Here are two instruments: a voltmeter and a clock. We are stressing silicon dioxide films, 2.7 nm thick, at 3.51 V until they break down. Some pads are small, others have a hundred times the area. What does a stray resistance in the wiring do to their lifetimes?

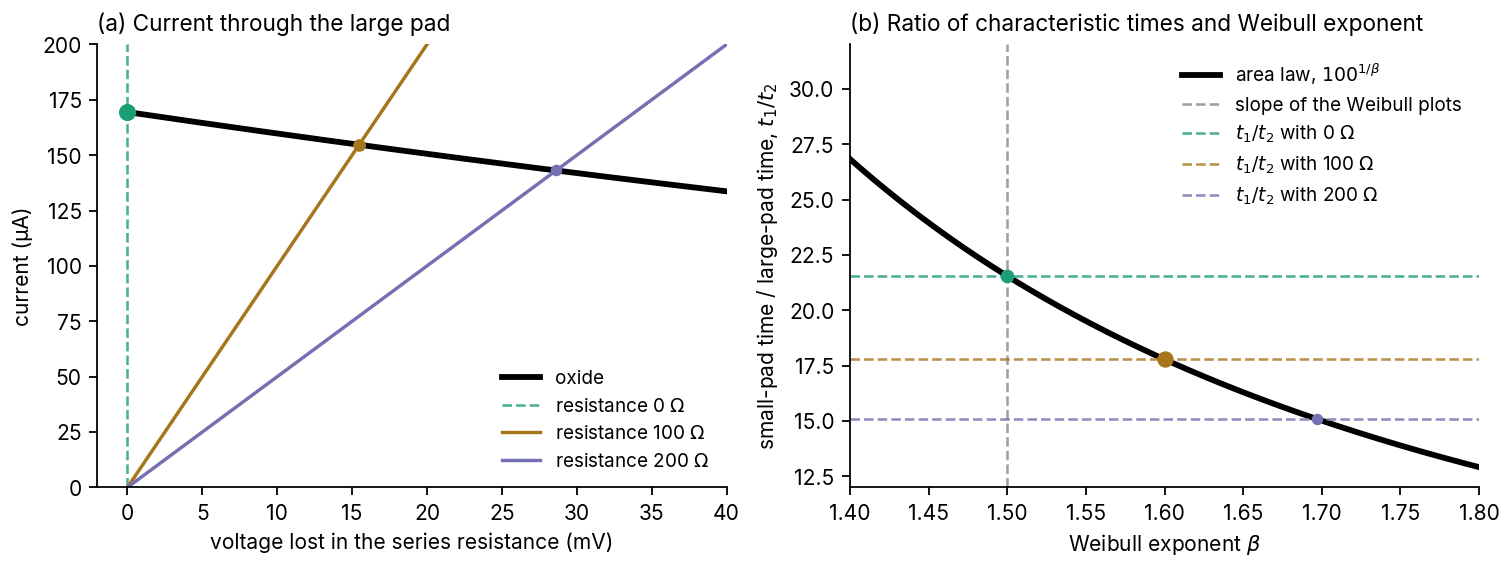

Start on the left. The black curve is the current that the oxide lets through by tunnelling; the olive line is Ohm's law for 100 Ω. Both must hold, so the large pad sits at the olive dot. Drop straight down from it and read the lost voltage. Divide by 3.51 V: you get a little over four parts in a thousand.

That sounds harmless, but we take life to vary as voltage to the power −44. The large pad therefore lives about 1.21 times as long. The small pad draws roughly a hundredth of the current, so it hardly notices.

Now the clock, on the right. A large pad is like a hundred small ones, and the first breakdown kills it. Expected breakdowns grow as $t^{\beta}$, so the characteristic times, when 63% of each size have failed, should differ by $100^{1/\beta}$. Without resistance that is 21.5. With it, $21.5/1.21 \approx 17.8$: the olive dashed line. Follow it to the black curve, then down. Which $\beta$ would you report?

Compare that with the grey line, the $\beta$ you get from one pad size alone, by plotting how its failures spread over time. Resistance leaves this one untouched: every large pad gains the same factor, so on a logarithmic time axis their plot slides sideways without tilting.

So the gap between the two exponents responds to ohms. Check the purple dot: doubling the resistance roughly doubles the gap. With a hundred pads per size, chance blurs the grey line by about 0.1, hiding 100 Ω. With ten thousand, the blur is nearer 0.01, and a gap of 0.05 suggests about 50 Ω.

Before you trust that number, measure the current. Ours comes from a rough tunnelling model, and other faults, such as uneven oxide, can also make the two exponents disagree.